# Why moving one electron changes the HCH angle

Dear colleague,

The bond angles of methylene in its states $\tilde a\,^1A_1$, $\tilde X\,^3B_1$ and $\tilde b\,^1B_1$ can be traced to one orbital, $3a_1$, whose energy falls when the molecule bends. I first derive the bending criterion for a fixed occupation of that orbital. I then treat the $\tilde a$ state separately, because near linearity its two electrons share a degenerate pair of orbitals.

## 1. Coordinate and premises

Let $\theta$ be the HCH angle and $q=\pi-\theta$, in radians, so that $q=0$ is the linear molecule. The sign of $q$ says to which side the molecule bends. The two CH lengths are equal and fixed. The label $b_1$ denotes an orbital antisymmetric under reflection in the molecular plane.

At $q=0$ the carbon $2p$ orbitals perpendicular to the axis form a degenerate pair: $\phi_x$ in the plane of bending and $\phi_y$ perpendicular to it. A totally symmetric orbital $\phi_\sigma$ lies at an energy $D>0$ above them. The premises are these.

1. The lower orbitals are doubly occupied. Together with the nuclear repulsion they contribute $k_0q^2/2$, with $k_0>0$, the same in all three states.
2. In the fixed orthonormal basis $(\phi_x,\phi_\sigma)$ the orbital energies are $0$ and $D$, and the coupling is $cq$, with $c$ real and nonzero.
3. The energy of $\phi_y$ stays at $0$.
4. The lower mixture of $\phi_x$ and $\phi_\sigma$ holds $n$ electrons, where $n$ is zero, one or two, and the upper mixture is empty.
5. The repulsion integrals among the valence electrons keep their values at $q=0$.

Symmetry fixes the form of premise 2. A rotation by $\pi$ about the molecular axis turns $q$ into $-q$ and $\phi_x$ into $-\phi_x$, and leaves $\phi_\sigma$ unchanged. The coupling is therefore odd in $q$ and the diagonal elements are even. The model keeps the lowest term of each. The orbital $\phi_y$ does not mix with the other two, since it is antisymmetric under reflection in the molecular plane and they are symmetric.

## 2. The orbital energy

The orbital energies $\lambda$ are the eigenvalues of

$$
\begin{pmatrix}0&cq\\ cq&D\end{pmatrix},
\qquad
\lambda^2-D\lambda-c^2q^2=0 .
$$

With the abbreviation

$$
S(q)=\sqrt{\frac{D^2}{4}+c^2q^2},
$$

the roots are $D/2\pm S$. The lower one,

$$
\lambda(q)=\frac D2-S(q),
$$

is zero at $q=0$ and negative elsewhere. It belongs to the orbital called $3a_1$ in the bent molecule. The orbital $\phi_y$ is $1b_1$.

For a configuration with fixed $n$, premise 5 makes the repulsion among the valence electrons a constant. Apart from that constant,

$$
E_n(q)=\frac{k_0q^2}{2}+n\left[\frac D2-\sqrt{\frac{D^2}{4}+c^2q^2}\,\right].
$$

The first term resists bending and the second favours it.

## 3. The criterion and the angle

Since $dS/dq=c^2q/S$, the slope is

$$
\frac{dE_n}{dq}=k_0q-\frac{nc^2q}{S}
=k_0q\left(1-\frac{ns}{S}\right),
\qquad s=\frac{c^2}{k_0}.
$$

The quantity $s$ is an energy. At $q=0$ we have $S=D/2$, and the derivative of the slope there is

$$
\left.\frac{d^2E_n}{dq^2}\right|_{0}=k_0-\frac{2nc^2}{D}.
$$

The linear geometry is unstable when this curvature is negative:

$$
\boxed{\,2nc^2>k_0D\,}
$$

This is the same condition as $ns>D/2$.

To find the minima, follow the sign of the slope for $q>0$. The function $S(q)$ rises steadily from $D/2$ without bound.

- If $ns\le D/2$, then $S>ns$ for every $q>0$. The slope is positive there, and $q=0$ is the sole minimum. This includes the case of equality, where the curvature vanishes.
- If $ns>D/2$, the slope is negative until $S=ns$ and positive afterwards. There is one minimum on the side $q>0$, and its mirror image lies at negative $q$.

Squaring $S=ns$ gives $D^2/4+c^2q_0^2=n^2c^4/k_0^2$, hence

$$
\boxed{\,q_0^2=\frac{n^2c^2}{k_0^2}-\frac{D^2}{4c^2}\,}
$$

The result describes a bond angle $\theta_0=\pi-q_0$ as long as $q_0<\pi$.

The depth of the minimum below the linear geometry follows from the same condition. With $S=ns$ and $k_0=c^2/s$,

$$
\frac{k_0q_0^2}{2}=\frac{c^2q_0^2}{2{s}}=\frac{(ns)^2-D^2/4}{2{s}}.
$$

Adding $n(D/2-ns)$ gives

$$
E_n(q_0)=\frac{(ns)^2-D^2/4+nsD-2(ns)^2}{2{s}}
=-\frac{(ns-D/2)^2}{2{s}}.
$$

The barrier to linearity at fixed occupation is therefore

$$
W_n=\frac{(ns-D/2)^2}{2{s}}.
$$

The curvature at the bent minimum comes from differentiating the factor $1-ns/S$, which itself vanishes there:

$$
\left.\frac{d^2E_n}{dq^2}\right|_{q_0}
=k_0q_0\,\frac{ns}{S^2}\,\frac{c^2q_0}{S}
=k_0\frac{c^2q_0^2}{S^2}
=k_0\left(1-\frac{D^2}{4(ns)^2}\right)>0 .
$$

## 4. What moving an electron does

Let an electron leave the $3a_1$ orbital for $1b_1$, whose energy does not depend on $q$. Then $n$ drops by one and nothing else in $E_n(q)$ changes. If the molecule is bent both before and after,

$$
q_0^2(n)-q_0^2(n-1)=\frac{(2n-1)c^2}{k_0^2}>0 .
$$

The angle opens. If the smaller occupation fails the criterion, the molecule opens all the way to linearity. If the larger occupation already fails it, both geometries are linear and the angle does not change. The reverse transfer closes the angle under the same conditions. The rule is thus strict whenever the configuration with more electrons in $3a_1$ is bent.

## 5. The three states of methylene

Two valence electrons occupy $3a_1$ and $1b_1$. The states $\tilde X\,^3B_1$ and $\tilde b\,^1B_1$ both have the configuration $(3a_1)^1(1b_1)^1$, so $n=1$. The state $\tilde a\,^1A_1$ contains $(3a_1)^2$, but $(1b_1)^2$ has the same symmetry and, at $q=0$, the same energy. The two configurations mix, and the occupation of $3a_1$ becomes a function of $q$.

**Repulsion energies.** Define the Coulomb integrals $J_{xx}=J_{yy}$ and $J_{xy}$, and the exchange integral $K>0$, for the pair $\phi_x,\phi_y$. These integrals do not change when the pair is rotated about the axis. Rotate by $\pi/4$:

$$
\phi_x'=\frac{\phi_x+\phi_y}{\sqrt2},\qquad
\phi_y'=\frac{\phi_x-\phi_y}{\sqrt2},\qquad
\phi_x'\phi_y'=\frac{\phi_x^2-\phi_y^2}{2}.
$$

The exchange integral is the repulsion of the product density $\phi_x'\phi_y'$ with itself, so

$$
K=\frac{J_{xx}+J_{yy}-2J_{xy}}{4}=\frac{J_{xx}-J_{xy}}{2},
\qquad J_{xx}=J_{xy}+2{K} .
$$

Take $J_{xy}$ as the zero of energy. The open-shell triplet then has repulsion energy $-K$ and the open-shell singlet $+K$:

$$
E_X(q)=E_1(q)-K,\qquad E_b(q)=E_1(q)+K .
$$

The two curves differ by a constant, twice $K$. In this model $\tilde X$ and $\tilde b$ therefore have the same angle, given by $q_0$ with $n=1$.

**The closed-shell state.** Write $u(q)=-\lambda(q)=S(q)-D/2\ge0$. In the basis $(3a_1)^2,(1b_1)^2$ the energy matrix, without the common term $k_0q^2/2$, is

$$
\begin{pmatrix}2{K}-2{u}&K\\ K&2{K}\end{pmatrix}.
$$

The mean of its diagonal elements is $2{K}-u$ and half their difference is $u$. Its lower eigenvalue gives

$$
E_a(q)=\frac{k_0q^2}{2}+2{K}-u-\sqrt{u^2+K^2}.
$$

At $q=0$ this equals $K$, the same as $E_b(0)$: the two singlets are the components of one degenerate state of the linear molecule. For any $q$,

$$
E_b-E_a=\sqrt{u^2+K^2}-K .
$$

Near linearity $u\approx c^2q^2/D$, so the splitting begins as $c^4q^4/(2KD^2)$. It has no quadratic term. The two singlets therefore have equal curvature at $q=0$, and the local criterion for $\tilde a$ is that of $n=1$, namely $2c^2>k_0D$.

**The occupation.** The mean number of electrons in $3a_1$ is the derivative of the eigenvalue with respect to $\lambda=-u$, by the Hellmann–Feynman theorem:

$$
N(u)=1+\frac{u}{\sqrt{u^2+K^2}} .
$$

It equals one at linearity and approaches two when $u$ greatly exceeds $K$. The slope of $E_a$ has the earlier form with $N$ in place of $n$:

$$
\frac{dE_a}{dq}=k_0q\left(1-\frac{Ns}{S}\right).
$$

A bent stationary point thus satisfies $S=sN(u)$.

**One minimum, and where it lies.** Suppose $2c^2>k_0D$, that is $s>D/2$. Consider

$$
h(u)=sN(u)-u-\frac D2 ,
$$

whose sign is opposite to that of the slope for $q>0$. It starts at $h(0)=s-D/2>0$ and tends to $-\infty$. Its second derivative,

$$
h''(u)=-\frac{3sK^2u}{(u^2+K^2)^{5/2}},
$$

is nowhere positive for $u\ge0$, so $h$ is concave. A concave function that starts positive and ends negative crosses zero once. The slope of $E_a$ changes there from negative to positive, which makes the crossing the one minimum at $q>0$. Call it $q_a$.

At that point $1<N<2$, so $S$ lies between $s$ and twice $s$. Because $S$ rises with $q$,

$$
q_0(1)<q_a<q_0(2).
$$

The $\tilde a$ state is more strongly bent than $\tilde X$ and $\tilde b$, and less strongly than fixed double occupation would give. Exciting $\tilde a$ to $\tilde b$ takes the mean occupation of $3a_1$ from $N$ to one and opens the angle.

## 6. Numerical illustration

For a model of methylene I assume $D=3.0$ eV, $c=2.4$ eV per radian, $k_0=3.0$ eV per radian squared and $K=0.6$ eV. The angles and energies below belong to this model.

First check the criterion for $n=1$. Here $2c^2=11.5$ and $k_0D=9$, both in squared eV per squared radian. The first is larger, so all three states are bent. The characteristic energy is $s=1.92$ eV.

For $\tilde X$ and $\tilde b$ the closed formula gives

$$
q_0(1)=\sqrt{\frac{c^2}{k_0^2}-\frac{D^2}{4c^2}}=0.499\ \text{rad}.
$$

For $\tilde a$ the equation $S=sN(u)$ is solved numerically and gives $q_a=1.44$ rad. Fixed double occupation would give $q_0(2)=1.47$ rad, an angle of 95.6°. Inserting the minima into $E_X$, $E_a$ and $E_b$ yields the following table.

| State | Mean occupation of $3a_1$ | HCH angle (degrees) | Energy of minimum above $\tilde X$ (eV) | Barrier to linearity (eV) |
|---|---|---|---|---|
| $\tilde X\,^3B_1$ | 1 | 151.4 | 0 | 0.0459 |
| $\tilde a\,^1A_1$ | 1.97 | 97.3 | 0.343 | 0.903 |
| $\tilde b\,^1B_1$ | 1 | 151.4 | 1.20 | 0.0459 |

In the model, the excitation from $\tilde a$ to $\tilde b$ opens the angle by 54.1°, and a transition from $\tilde X$ to $\tilde a$ closes it by the same amount.

The two singlet curves meet at the linear geometry and separate as the molecule bends, as the energies of the three states show when plotted against the HCH angle for $D=3.0$ eV, $c=2.4$ eV per radian, $k_0=3.0$ eV per radian squared and $K=0.6$ eV. The curves of $\tilde X$ and $\tilde b$ keep a constant distance and have shallow minima at the same angle, while $\tilde a$ has a much deeper minimum at a smaller angle.

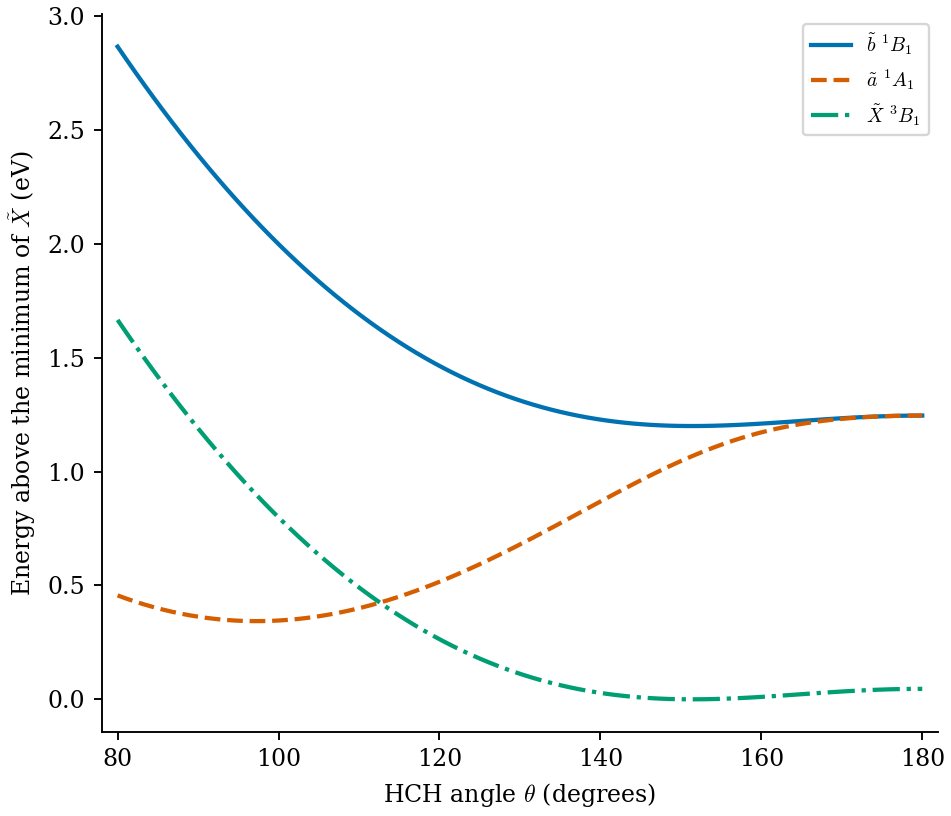

